Dear colleague,

You asked how long a longitudinal acoustic (LA) phonon of frequency ω/2π = 1 THz lives in silicon at 1 K. Here is the scaling, then the limits, then your numbers. I write L and T for longitudinal and transverse phonons, r = vL/vT for the ratio of sound speeds, and 1/τ for the decay rate of the phonon number.

1. THE MODEL

The solid is an isotropic continuum of density ρ, shear modulus μ = ρvT² and bulk modulus K. With the infinitesimal strain e_ij and the dilatation Δ = e_kk, I keep one cubic term in the energy density:

W₃ = −2γμ Δ e_ij e_ij

A uniform dilatation Δ₀ then changes the shear modulus to μ(1 − 2γΔ₀), so to first order a transverse frequency changes by the factor 1 − γΔ₀. That fixes γ as the transverse Grüneisen parameter of the model.

The dispersion is linear, apart from an infinitesimal downward bend of the L branch that makes ω/q decrease with q. For k + p ≥ q the bend gives ω(q) ≤ ω(k+p) < ω(k) + ω(p), which closes L → L + L. Two channels remain: L → L + T and L → T + T.

2. DIMENSIONAL ANALYSIS

From ħ, ρ, vL and ω one can form a single dimensionless group, ħω⁴/(ρvL⁵). Hence 1/(ωτ) is a function of this group, γ and r. In lowest-order perturbation theory the squared matrix element carries γ² and ħ³, and the golden rule divides by ħ². The rate is therefore linear in ħ:

1/τ = Aω⁵,  A = (ħγ²/ρvL⁵) F(r)

At fixed moduli, vL ∝ ρ^(−1/2) and thus A ∝ ρ^(3/2). Doubling γ quadruples the rate, and halving ω divides it by 32. What dimensions cannot supply is F(r).

3. WHERE THE ENERGY CAN GO

Let x be the energy fraction of one daughter. In units of ω/vL the parent has wavevector 1, an L daughter x, and a T daughter r times its energy fraction. The three wavevectors must close a triangle.

L → L + T, with x the L fraction: r(1−x) − x ≤ 1 gives
(r−1)/(r+1) ≤ x ≤ 1.

L → T + T: r|2x−1| ≤ 1 gives
(r−1)/(2r) ≤ x ≤ (r+1)/(2r).

4. THE PREFACTOR

For normalisation volume V, each decay has
|M| = 2γμV (ħ/2ρV)^(3/2) (ωω₁ω₂)^(−1/2) S,
where S comes from the strains.

For two T daughters at mutual angle θ, with c = cos θ, the sum over polarisations gives
S² = q²k₁²k₂² [c² + (2c²−1)²].
The first term has both polarisations normal to the decay plane, the second has both in it.

For L → L + T, with L daughter k, T daughter p and in-plane T polarisation e,
S = 2qkp [(k̂·p̂)(k̂·e) + (q̂·p̂)(q̂·e)].

The golden rule reads
1/τ = (2π/ħ²) s V∫d³k₁/(2π)³ |M|² δ(ω−ω₁−ω₂),
with s = 1/2 for T + T, where each pair is counted twice, and s = 1 for L + T. Writing d³k₁ = (2π/q) k₁k₂ dk₁dk₂ removes the delta function. With y = x(1−x), the rates per unit x, in units of ħγ²ω⁵/(ρvL⁵), are

f_TT = (r⁴/8π) y² [c² + (2c²−1)²],  c = 1 − (r²−1)/(2r²y)

f_LT = [(r²−1)/(4πr⁴)] (1−x²)² [(1+x)² − r²(1−x)²] C²,  C = [1+x²−r²(1−x)²]/(2x)

F_TT and F_LT are their integrals over the windows of section 3, and F = F_TT + F_LT. The first integral is elementary. With a = 1/r and κ = 1−a²,

F_TT = (r⁴/8π) { (a − 2a³/3 + a⁵/5)/8 − (5κ/4)(a − a³/3) + 21κ²a/4 + 2κ³a − κ³(8−2κ) artanh a }

5. SMALL AND LARGE r

Large r (soft shear). Expanding the closed form in a gives
F_TT = (r³/64π) [1 − 22/(3r²) + …].
For L + T, put 1−x = s/r. The integrand in s becomes
(1/πr⁵) { s²(4−s²)(1−s²/2)² − (1/r)[s³(8−s²)(1−s²/2)² + s⁵(4−s²)(1−s²/2)] + … }.
Its integral from 0 to 2 gives
F_LT = (64/63πr⁵) [1 − 21/(5r) + …].
So T + T wins, and the rate tends to ħγ²ω⁵/(64πρvL²vT³).

Small r. Let m = r²−1. To first order in m, y²[c² + (2c²−1)²] = 2y² − 5my, and the last two factors of f_LT multiply to 4x − 5m(1−x)². Integration gives
F_TT = (1/120π) [1 − 21m/2 + …],
F_LT = (m/6π) [1 − 57m/14 + …].
The L + T channel closes linearly, while T + T stays open. This limit is formal: vL² = (K + 4μ/3)/ρ with K > 0 requires r > 2/√3.

Crossovers. The channels exchange dominance between r = 1.01 and r = 1.03, inside the formal region, where L + T takes over. They exchange it again between r = 1.45 and r = 1.48, where T + T takes over.

The two curves cross twice, once on each side of the vertical line at r = 2/√3, below which the model is only formal. They show F_TT and F_LT, the contributions of the two channels to the prefactor F, as functions of r alone.

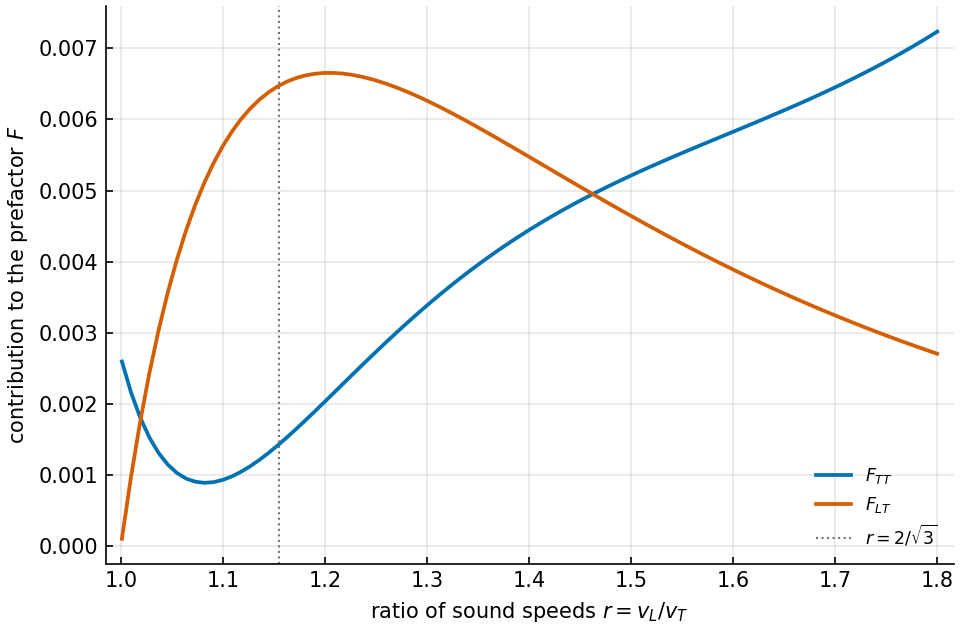

6. SILICON NUMBERS

The compiled elastic constants (Oses 2018) are C11 = 165.64, C12 = 63.94 and C44 = 79.51 GPa. I make them isotropic with the Voigt average, K = (C11+2C12)/3 and μ = (C11−C12+3C44)/5. I also need two assumed parameters, a density of 2300 kg/m³ and γ = 1. The rates below are therefore the model's.

vL = 9050 m/s, vT = 5440 m/s, r = 1.66
L fraction in L + T: from 0.249 to 1
T fractions in T + T: from 0.200 to 0.800
F_TT = 0.00622, F_LT = 0.00346, F = 0.00968
A = 7.29 × 10⁻⁶⁰ s⁴
1/τ = 7.14 × 10⁴ s⁻¹, τ = 1.40 × 10⁻⁵ s

Your r lies above the upper crossover, so T + T is the larger channel, with 64.3 percent of the decays. Note the size of F: the bare estimate ħγ²ω⁵/(ρvL⁵) exceeds the model rate by a factor of 103.

7. SMALL AND LARGE TEMPERATURE

Let Θ = ħω/(kBT), and let n(z) = 1/(e^(Θz) − 1) be the occupation at energy zħω. If one mode is disturbed and the others stay in equilibrium, the decay densities acquire the factor 1 + n(x) + n(1−x). A new process also opens, L + T → L. Its density is f_LT continued to 1 < x < (r+1)/(r−1), with x now the energy of the final L phonon in units of ħω, and its factor is n(x−1) − n(x). The other absorption processes are closed: a final T phonon would need too large a wavevector, and L + L → L is forbidden by the bend.

Low T. The first correction comes from soft T phonons. Near x = 1, f_LT = 4(r²−1)(1−x)²/(πr⁴), and emission and absorption contribute equally. With ∫₀^∞ w²dw/(e^(Θw)−1) = 2ζ(3)/Θ³, where ζ is the Riemann zeta function,

F → F + 16ζ(3)(r²−1)/(πr⁴Θ³)

The added rate scales as ω²T³. It is a power law because the soft T daughter has no minimum energy. At 1 K you have Θ = 48.0, and the relative correction is 0.00132. Your phonon decays spontaneously, to better than one percent.

The correction term equals the zero-temperature rate at T* = 9.12 K. There the full integrals give 1.97 times the zero-temperature rate. Since T* ∝ ω, the same crossover at 1 K sits at 0.110 THz.

High T. Use n(z) = 1/(Θz) − 1/2 + Θz/12 − …. The decay factor becomes 1/[Θx(1−x)] + Θ/12, and the absorption factor 1/[Θx(x−1)] − Θ/12. The leading rate is proportional to Tω⁴, and the first correction is smaller by Θ². The series converges over the whole range when Θ(r+1)/(r−1) < 2π, which for your phonon means T above 30.6 K.

8. SMALL AND LARGE FREQUENCY, SAMPLE AND COUPLING

The decay length is ℓ = vLτ = 127 mm. Over a path D the decay probability is 1 − exp(−D/ℓ). For D ≪ ℓ this is D/ℓ − D²/(2ℓ²) + …, and for D ≫ ℓ it approaches 1 with the remainder exp(−D/ℓ). The crossover D = ℓ lies at ω = (vL/AD)^(1/5).

For an assumed plate thickness of 0.5 mm, the probability for one perpendicular crossing is 0.00394, and the crossover frequency is 3.03 THz. Because of the fifth root, a plate 32 times thicker lowers that frequency by a factor of 2.

The golden rule requires 1/(ωτ) = Aω⁴ ≪ 1. Here it is 1.14 × 10⁻⁸. At fixed γ the formal strong-coupling crossover is ω = A^(−1/4), and at fixed ω the corresponding γ is the present one times (Aω⁴)^(−1/2).

9. WHAT TO VARY

Frequency is your sharpest control. In the spontaneous regime, plot log(1/τ) against log ω: the model predicts slope 5. If thermal soft-T processes take over at low ω, the slope falls towards 2 as long as Θ stays large. In the high-temperature regime it is 4. A measured A fixes the product γ²F(r), so with the elastic constants and the density known, it gives |γ| within this model.

With best regards,
your theorist